An electron shut inside a very thin round wire spreads out across it as a wave, and only certain wave patterns fit. Take an idealised wire 4.75 nm in radius, with a wall the electron cannot enter and the same electron mass in every direction. Its lowest energy level has one pattern, and the next level, 50 meV higher, has two that share the same energy. If you want the best chance of finding the electron at a chosen spot, which of the three should it occupy?

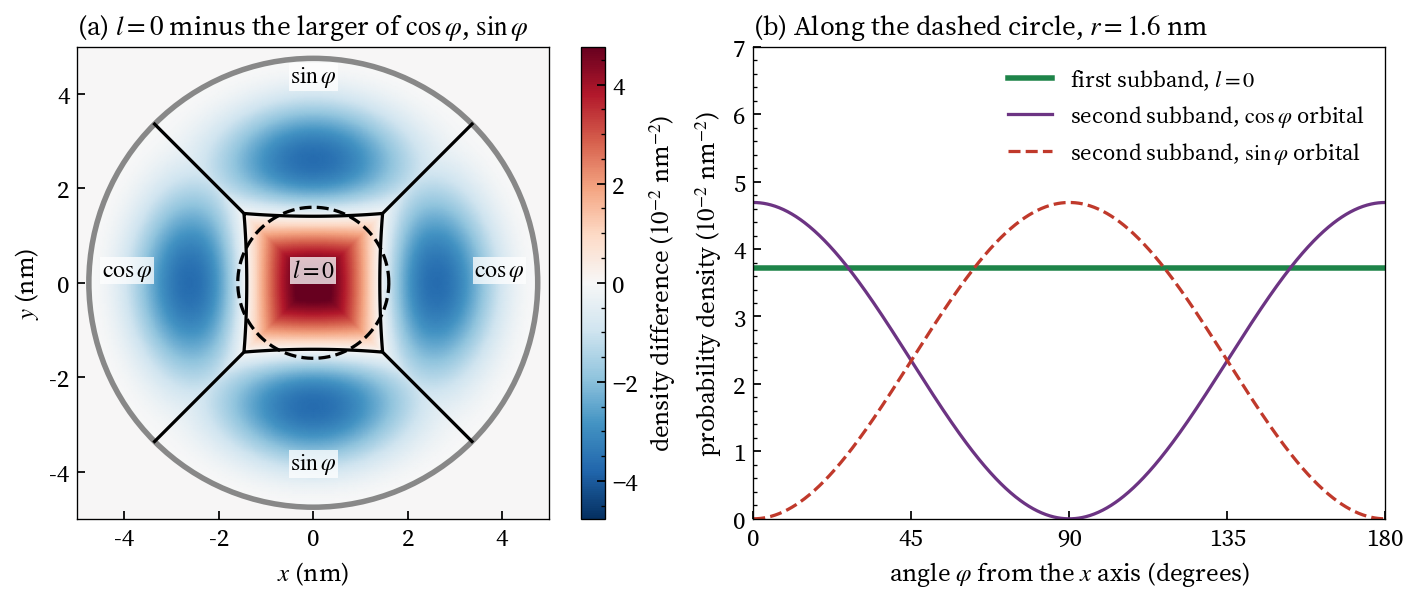

The left panel is a map of winners across the wire. The lowest pattern, marked $l=0$, is the same in every direction around the centre. The other two each have a pair of lobes: $\cos\varphi$ points left and right, $\sin\varphi$ up and down. Black lines separate the territories. Red shows how far the lowest pattern leads, and blue how far it trails the better of its two rivals.

The lowest pattern wins the middle, but not much else. Its territory is about 2.9 nm across, or roughly 8.4 nm², in a wire whose full cross-section is 71 nm². That is about an eighth of the area. The two-lobed patterns divide the remainder equally between them. Their lead fades to white towards the wall, where all three patterns must vanish.

**A square in a round wire**

Nothing about this wire is square, yet the central territory very nearly is. The reason lies in how the patterns are built. The chance of finding the electron is the square of its wave's height. For the lowest pattern, that height depends only on distance from the centre. For $\cos\varphi$, it is the sideways position $x$ multiplied by another factor that depends only on distance from the centre.

Over the inner couple of nanometres, those two round factors shrink outwards at almost the same pace. In a contest between the patterns they nearly cancel, leaving $x$ to decide. A tie therefore falls at almost the same $x$ whatever the height $y$, and that makes a nearly straight upright line. The $\sin\varphi$ pattern does the same with $y$, supplying the top and bottom.

The cancellation isn't perfect, and the drawing shows it. Follow the right-hand side of the square from its middle to a corner, and it drifts slightly outwards. The round factor belonging to $\cos\varphi$ shrinks a little faster, so away from the middle it needs a slightly larger $x$ to draw level.

**A walk around the dashed circle**

The right-hand panel follows the dashed circle, 1.6 nm from the centre, through half a turn. The other half repeats it. A height of 1 on the vertical scale means a 1% chance per square nanometre, for a patch small enough that the density hardly changes across it.

The green line is flat, as it must be for a pattern with no preferred direction. The purple curve starts above it and soon drops below. Read the angle at which they cross. The $\cos\varphi$ pattern leads by that angle on both sides of the rightward direction, and again on both sides of the leftward one. The $\sin\varphi$ pattern has matching stretches at the top and bottom. Take eight times your angle away from 360°, and about two fifths of the circle remains for the lowest pattern. On the map, these are the four stretches where the dashed circle runs inside the square, near its corners.

**What if you can't choose the direction?**

Suppose the electron is in the upper level, but is equally likely to be in either of its two patterns. Its chance of being found at a spot is then the average of the purple and red curves. Those curves always add up to the same total, so their average is flat too, at the height where they cross each other. That is well below green. On this circle, the upper level wins only if you know which way its lobes point.

The corners of the square tell you how far out the averaged upper level must go to catch up. At a corner all three patterns tie, so the average ties as well. Each corner lies about 1.5 nm across and 1.5 nm up or down, which puts it about 2.1 nm from the centre. Since the average has no direction, its boundary with the lowest pattern is a circle through all four corners. The slivers between that circle and the square are places where the upper level wins only with the right aim.

**A flaw does the aiming**

In a perfectly round wire, the lobes could equally well be drawn at any angle, and the square would turn with them. A thin, weak flaw running along the wire removes that freedom. One upper pattern turns a lobe towards it, while the other places its line of zero density through it and, to a first approximation, feels nothing.

Each level shifts in proportion to the electron's density at the flaw. For a flaw 1.6 nm from the centre, compare the purple peak with the green line: the facing pattern shifts by $4.7/3.7\approx1.27$ times as much as the lowest one. Closer in, the order can reverse. The changeover distance is on the map, where the side of the square cuts the line $y=0$.